# The $K,T,A$ channels of a two-electron ion: limits and scaling

## One dimensionless coupling

**Student:** The electrons repel each other, so neither keeps its own angular momentum. What is left to label a channel?

**Lecturer:** Start with the premises. The nucleus has charge $Z$, treated as a continuous parameter, and infinite mass. The Hamiltonian is nonrelativistic, and we use atomic units. The total orbital angular momentum $L$, spin $S$ and parity $\Pi=\pm1$ are conserved.

Electron 2 is confined to the hydrogenic shell $N$, with energy $-Z^2/2N^2$ and classical extent $r_{\rm in}=2N^2/Z$. Electron 1 is at $r\gg r_{\rm in}$ in the direction $\hat{\mathbf r}$, and their overlap is dropped. Truncate the repulsion at the dipole term, $1/r+r_2\cos\theta_{12}/r^2$. With the energy $\varepsilon$ measured from threshold $N$, the outer radial function obeys

$$-\frac12u''-\frac{Z-1}{r}u+\frac{a}{2r^2}u=\varepsilon u, \tag{1}$$

where $a$ is an eigenvalue of the dipole operator $\Lambda=\mathbf l_1^2+2r_2\cos\theta_{12}$ within the shell.

**Student:** Can't I go far enough out to make the dipole a small perturbation?

**Lecturer:** Not against the centrifugal term. Both fall as $r^{-2}$, so their ratio is set by the inner dipole length in Bohr radii, a pure number independent of $r$.

To find it, use parabolic coordinates $\xi,\eta=r_2(1\pm\cos\theta_{12})$. A state has node numbers $n_\xi,n_\eta$ and angular momentum $t$ along $\hat{\mathbf r}$. Define $T=|t|$ and $K=n_\eta-n_\xi$, with $N=n_\xi+n_\eta+T+1$. In the variable $x=Z\xi/N$, the $\xi$ factor has the Laguerre weight $x^Te^{-x}[\mathcal L^T_{n_\xi}(x)]^2$, with mean $\mu=N-K$ and second moment $(3\mu^2+1-T^2)/2$. The $\eta$ factor has $\mu=N+K$. The volume element carries $\xi+\eta$, and $r_2\cos\theta_{12}=(\xi-\eta)/2$. Hence

$$\langle\cos\theta_{12}\rangle=-\frac KN,\qquad \langle r_2\cos\theta_{12}\rangle=-\frac{3NK}{2Z}. \tag{2}$$

Laguerre orthogonality removes the elements of both operators between different $K$.

**Student:** Where is O(4) in this?

**Lecturer:** Its generators are $\mathbf l_2$ and the scaled Runge–Lenz vector $\mathbf b$. The combinations $\mathbf j=(\mathbf l_2+\mathbf b)/2$ and $\mathbf j'=(\mathbf l_2-\mathbf b)/2$ are commuting angular momenta of size $j=(N-1)/2$. Their projections on $\hat{\mathbf r}$ give $t=m+m'$ and $K=m-m'$. So $K$ is the eigenvalue of $\mathbf b\cdot\hat{\mathbf r}$, and

$$\Lambda=\mathbf l_1^2-g\,\mathbf b\cdot\hat{\mathbf r},\qquad g=\frac{3N}{Z}. \tag{3}$$

The charge enters $\Lambda$ through $g$ alone. Since $\mathbf l_1\cdot\hat{\mathbf r}=0$, $t$ is also the projection of $\mathbf L$. Therefore

$$T=0,\dots,\min(L,N-1),\qquad K=N-1-T,\ N-3-T,\dots,-(N-1-T). \tag{4}$$

Reflection in a plane containing $\hat{\mathbf r}$ reverses $t$. Each $T>0$ thus gives one state of each parity, while $T=0$ requires $\Pi=(-1)^L$.

**Student:** Neither label involves the spin. Where does exchange come in?

**Lecturer:** Through one more premise: as the outer electron comes in, $T$ remains the magnitude of the projection on the interelectronic axis, which tends to $\hat{\mathbf r}$ at large $r$. At equal radii, exchange followed by inversion is a rotation by $\pi$ about that axis, so $\Pi(-1)^S\psi=(-1)^T\psi$ there. Define

$$A=\Pi(-1)^{S+T}\quad\text{for }K>L-N, \tag{5}$$

with the convention $A=0$ for $K\le L-N$. Then $A=-1$ forces a node at equal radii, and $A=+1$ permits an antinode.

Electric-dipole absorption of one photon by H⁻ in a $^1S^e$ state leads to $^1P^o$. For $N\ge2$ the largest $K$ gives $(K,T)^A=(N-1,0)^-$. The next is $(N-2,1)^+$, the channel we shall follow.

## Large coupling, and the role of $L$

**Student:** Your labels diagonalise the second term of (3). What about the first?

**Lecturer:** Treat it as a perturbation for large $g$ at fixed $N$ and $L$. Write $\mathbf l_1^2=\mathbf L^2+\mathbf l_2^2-2\mathbf L\cdot\mathbf l_2$, with $\mathbf l_2^2=2j(j+1)+2\mathbf j\cdot\mathbf j'$. The diagonal elements of $\mathbf l_2^2$ and $\mathbf L\cdot\mathbf l_2$ are $(N^2-1-K^2+T^2)/2$ and $T^2$.

The off-diagonal elements all change $K$, with second-order denominators $g\,\Delta K$. Put $w_\pm(m)=j(j+1)-m(m\pm1)$. There are two kinds:

- Steps $\Delta K=\pm2$ at fixed $t$ have squared elements $w_\pm(m)w_\mp(m')$. They contribute $-K(N^2-1-K^2+T^2)/4g$.
- Steps $\Delta t=\pm1$ move either $m$ or $m'$. Their squared elements are $L(L+1)-t(t\pm1)$ times $w_\pm(m)$ or $w_\pm(m')$. They contribute $-K[2L(L+1)-4T^2]/g$.

The two paths from $t$ to $t\pm2$ at fixed $K$ have equal amplitudes and opposite denominators, so they cancel. Thus

$$a=-\frac{3NK}{Z}+L(L+1)+\frac{N^2-1-K^2-3T^2}{2}-\frac{ZKB}{12N}+O(g^{-2}), \tag{6}$$

where $B=8L(L+1)+N^2-1-K^2-15T^2$. By (2), $\cos\theta_{12}$ acts in the shell as $-\mathbf b\cdot\hat{\mathbf r}/N$, so the Hellmann–Feynman theorem gives

$$\langle\cos\theta_{12}\rangle=\frac1N\frac{\partial a}{\partial g}=-\frac KN\left(1-\frac{B}{4g^2}\right)+O(g^{-3}). \tag{7}$$

The value $-K/N$ is the limit $g\to\infty$. Taking $r\to\infty$ at fixed $g$ does not remove the correction.

**Student:** But $B$ grows as $L^2$. Doesn't large $L$ spoil the expansion?

**Lecturer:** It does, and $N=2$ shows where. For $L\ge1$ and $\Pi=(-1)^L$, the elements just listed form a $3\times3$ matrix with eigenvalues $L(L+1)$ and

$$a=L(L+1)+1\mp\sqrt{g^2+(2L+1)^2}. \tag{8}$$

For $g\gg2L+1$ the root is $g+(2L+1)^2/2g+\dots$, which reproduces (6) for $K=\pm1$. For $g\ll2L+1$ it is $2L+1+g^2/(4L+2)+\dots$, and $a$ approaches the centrifugal value $l_1(l_1+1)$ with $l_1=L\mp1$. The crossover in this shell is at $2L+1=g$.

## The $(N-2,1)^+$ channel at any coupling

**Student:** In H⁻ I am stuck with $g=3N$. What can I check the series against?

**Lecturer:** A symmetry reduces the problem. The O(4) commutators and $[\mathbf l_1^2,\hat{\mathbf r}]=2i\,\hat{\mathbf r}\times\mathbf l_1+2\hat{\mathbf r}$ give

$$[\Lambda,\ \mathbf b+\tfrac12g\hat{\mathbf r}]=g\,(i\,\hat{\mathbf r}\times\mathbf L+\hat{\mathbf r}).$$

Since $\mathbf L\cdot(\hat{\mathbf r}\times\mathbf L)=i\,\mathbf L\cdot\hat{\mathbf r}$, the pseudoscalar $W=\mathbf L\cdot(\mathbf b+g\hat{\mathbf r}/2)$ commutes with $\Lambda$. It reverses parity, and its leading term at large $g$ is $gt/2$. The two parities of each $T>0$ level therefore share the same $a$. The eigenvalues are analytic in $g$, so this equality continues to all $g$.

We may then compute our odd-parity eigenvalue in the even-parity $L=1$ block, where $T=1$ and $l_1=l_2=l$. Coupling $\mathbf j$ and $\mathbf j'$ to $l=1,\dots,N-1$ makes that block tridiagonal:

$$\Lambda_{ll}=l(l+1),\qquad \Lambda_{l-1,l}=-g\sqrt{\frac{(N^2-l^2)(l^2-1)}{4l^2-1}}. \tag{9}$$

Its off-diagonal elements are nonzero, so its levels do not cross, and the lowest belongs to $K=N-2$. For $N=2$ this gives $a=2$, and for $N=3$ it gives $a=4-\sqrt{4+g^2}$. The series (6), with $B=4(N-1)$, becomes

$$a\simeq-\frac{3N(N-2)}{Z}+2(N-1)-\frac{Z(N-1)(N-2)}{3N}. \tag{10}$$

## Large $N$ and large $Z$

**Student:** Large $N$ means large $g$. Shouldn't the terms of (10) then fall off faster?

**Lecturer:** The ratio of the last two tends to $-Z/6$, not to zero. Near the end of the $K$ ladder, the elements with $\Delta K=\pm2$ grow as $N$, just as the gaps do.

Take $N\to\infty$ at fixed $Z$ instead. Put $m=j-n$ and $m'=-j+n'$, where $n$ and $n'$ count Holstein–Primakoff bosons $c$ and $c'$. In the block (9), $\Lambda=\mathbf l_2^2-g\,\mathbf b\cdot\hat{\mathbf r}$ becomes

$$\Lambda=-gN+(g+N)(n+n'+1)+N(cc'+c^\dagger c'^\dagger)+O(1). \tag{11}$$

A Bogoliubov transformation preserves $t=n'-n$. It turns the two operator terms into $\sqrt{(g+N)^2-N^2}$ times one plus the number of new quanta. The lowest state with $t=1$ has one quantum, so

$$a=-\frac{3N^2}{Z}+\frac{6N}{Z}\sqrt{1+\frac{2Z}{3}}+O(1). \tag{12}$$

Differentiating with respect to $g$ gives

$$\langle\cos\theta_{12}\rangle=-1+\frac{2f}{N}+O(N^{-2}),\qquad f=\frac{1+Z/3}{\sqrt{1+2Z/3}}.$$

A pure $K=N-2$ state would have $f=1$. For H⁻, $f$ is 1.033, and for Li⁺ it is 1.155.

The second term of (12) expands as $6N/Z+2N-NZ/3+\dots$, which matches the terms of order $N$ in (10). The branch point at $Z=-3/2$ sets the radius of convergence to $3/2$. H⁻ lies inside it and Li⁺ outside. For $Z\gg3/2$ that term becomes $2N\sqrt{6/Z}$.

**Student:** That falls more slowly with $Z$ than the leading term. What happens when it catches up?

**Lecturer:** The two terms of (12) are equal in size at $Z=3(N^2-4)/8$. Well beyond that, expand (9) in small $g$. For $N\ge3$ the level $l=1$ couples to $l=2$, which lies 4 higher, with squared element $g^2(N^2-4)/5$. Hence

$$a=2-\frac{9N^2(N^2-4)}{20Z^2}+O(g^4),\qquad \langle\cos\theta_{12}\rangle=-\frac{3(N^2-4)}{10Z}+O(g^3). \tag{13}$$

The element equals the gap at $Z=\tfrac34N\sqrt{(N^2-4)/5}$, so both sides place the crossover at $Z$ of order $N^2$. For large $N$ there are three regimes:

- For $Z\ll3/2$, $f$ is close to 1 and $K$ gives the mean angle.
- For $3/2\ll Z\ll N^2$, $f$ is large, but the electrons stay on nearly opposite sides of the nucleus.
- For $Z\gg N^2$, the outer electron is nearly a $p$ wave, and $\langle\cos\theta_{12}\rangle$ vanishes as $1/Z$.

The mean cosine $\langle\cos\theta_{12}\rangle$, computed from the lowest eigenvalue of (9), is plotted against $Z$ for $N=10$. At small $Z$ it stays near the pure-state value $-K/N=-0.8$, and the large-$N$ form $-1+2f/N$ follows its rise up to about $Z=33$, where the element between $l=1$ and $l=2$ equals their gap. Beyond that crossover the computed curve bends towards zero from below, while the large-$N$ form overshoots to positive values.

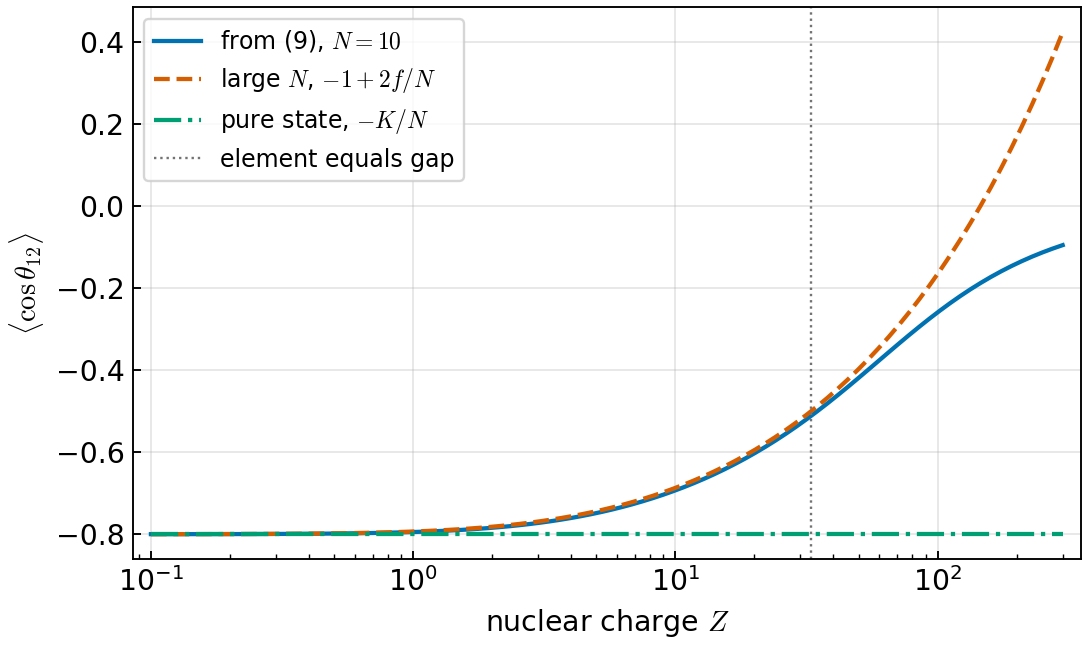

## The series in H⁻

**Student:** All this holds for general $Z$. Why single out H⁻?

**Lecturer:** Because of the Coulomb tail in (1). Since $\mathbf l_1^2\ge0$, we have $a\ge-g(N-1)$. An attractive $r^{-2}$ term can therefore exceed the tail no farther out than $3N(N-1)/[2Z(Z-1)]$, which for $Z\ge2$ is inside $r_{\rm in}$.

For $Z=1$ the tail vanishes, and the potential contains no length. Let $a<-1/4$ and $s=\sqrt{-a-1/4}$. The decaying solution at $\varepsilon=-\kappa^2/2$ is $\sqrt r$ times a Macdonald function of order $is$ and argument $\kappa r$. For small $\kappa r$ it behaves as $\sqrt r\,\sin(s\ln\kappa r+\text{const})$.

Leave out decay to lower thresholds, and impose a real, energy-independent boundary condition at an inner radius $r_0$. As $\kappa r_0\to0$, this fixes $s\ln\kappa$ modulo $\pi$, so successive levels obey

$$\frac{\varepsilon_\nu}{\varepsilon_{\nu+1}}=e^{2\pi/s}. \tag{14}$$

The boundary condition sets the position of the series, and $a$ sets its ratio.

For $N=2$, $a=2$ is repulsive and this channel has no such series. For $N\ge3$, the first two terms of (10) are an expectation value, hence an upper bound, and they give $a\le-5$. The series then exists. At large $N$, (12) gives $s=\sqrt3\,N-\sqrt5+O(1/N)$, so the logarithm of the ratio falls as $2\pi/(\sqrt3\,N)$.

**Student:** Is $r\gg r_{\rm in}$ enough to keep the inner electron in one shell?

**Lecturer:** That premise brings a second scale. The gap to the nearest shell is $\Delta=\tfrac12Z^2[N^{-2}-(N+1)^{-2}]$, and the term $a/2r^2$ in (1) equals it in size at $r_\times=\sqrt{|a|/2\Delta}$. We take $r$ large compared with both radii. At large $N$, $r_\times\simeq\sqrt{3/2}\,N^{5/2}Z^{-3/2}$, which outgrows $r_{\rm in}$.

Here are the numbers for $Z=1$. The mean cosine, the ratio (14) and $r_\times$ use the lowest eigenvalue of (9).

| $N$ | $a$ from (9) | $a$ from (10) | $a$ from (12) | $-K/N$ | $\langle\cos\theta_{12}\rangle$ | $\varepsilon_\nu/\varepsilon_{\nu+1}$ | $r_\times/r_{\rm in}$ |
|---|---|---|---|---|---|---|---|
| 3 | -5.22 | -5.22 | -3.76 | -0.333 | -0.325 | 16.8 | 0.58 |
| 4 | -18.46 | -18.50 | -17.02 | -0.500 | -0.491 | 4.36 | 0.90 |
| 5 | -37.70 | -37.80 | -36.27 | -0.600 | -0.592 | 2.79 | 1.11 |
| 6 | -62.95 | -63.11 | -61.52 | -0.667 | -0.659 | 2.21 | 1.28 |
| 10 | -223.96 | -224.40 | -222.54 | -0.800 | -0.795 | 1.52 | 1.80 |
| 30 | -2469.03 | -2471.02 | -2467.62 | -0.933 | -0.931 | 1.13 | 3.29 |

The two radii change order between $N=4$ and $N=5$. At $N=5$, $r_{\rm in}$ is 2.65 nm and $r_\times$ is 2.94 nm.

**Student:** At $N=10$ the series (10) is still closer than your large-$N$ formula. What did the resummation gain?

**Lecturer:** A bounded remainder. The eigenvalue differs from (12) by -1.46 at $N=3$ and by -1.41 at $N=30$. The series (10) has $23/3$ in place of $2\sqrt{15}$ as the coefficient of $N$, so at large $N$ its error grows by 0.0793 per shell. That error is 0.44 at $N=10$ and 2.00 at $N=30$, where (12) has become the closer of the two.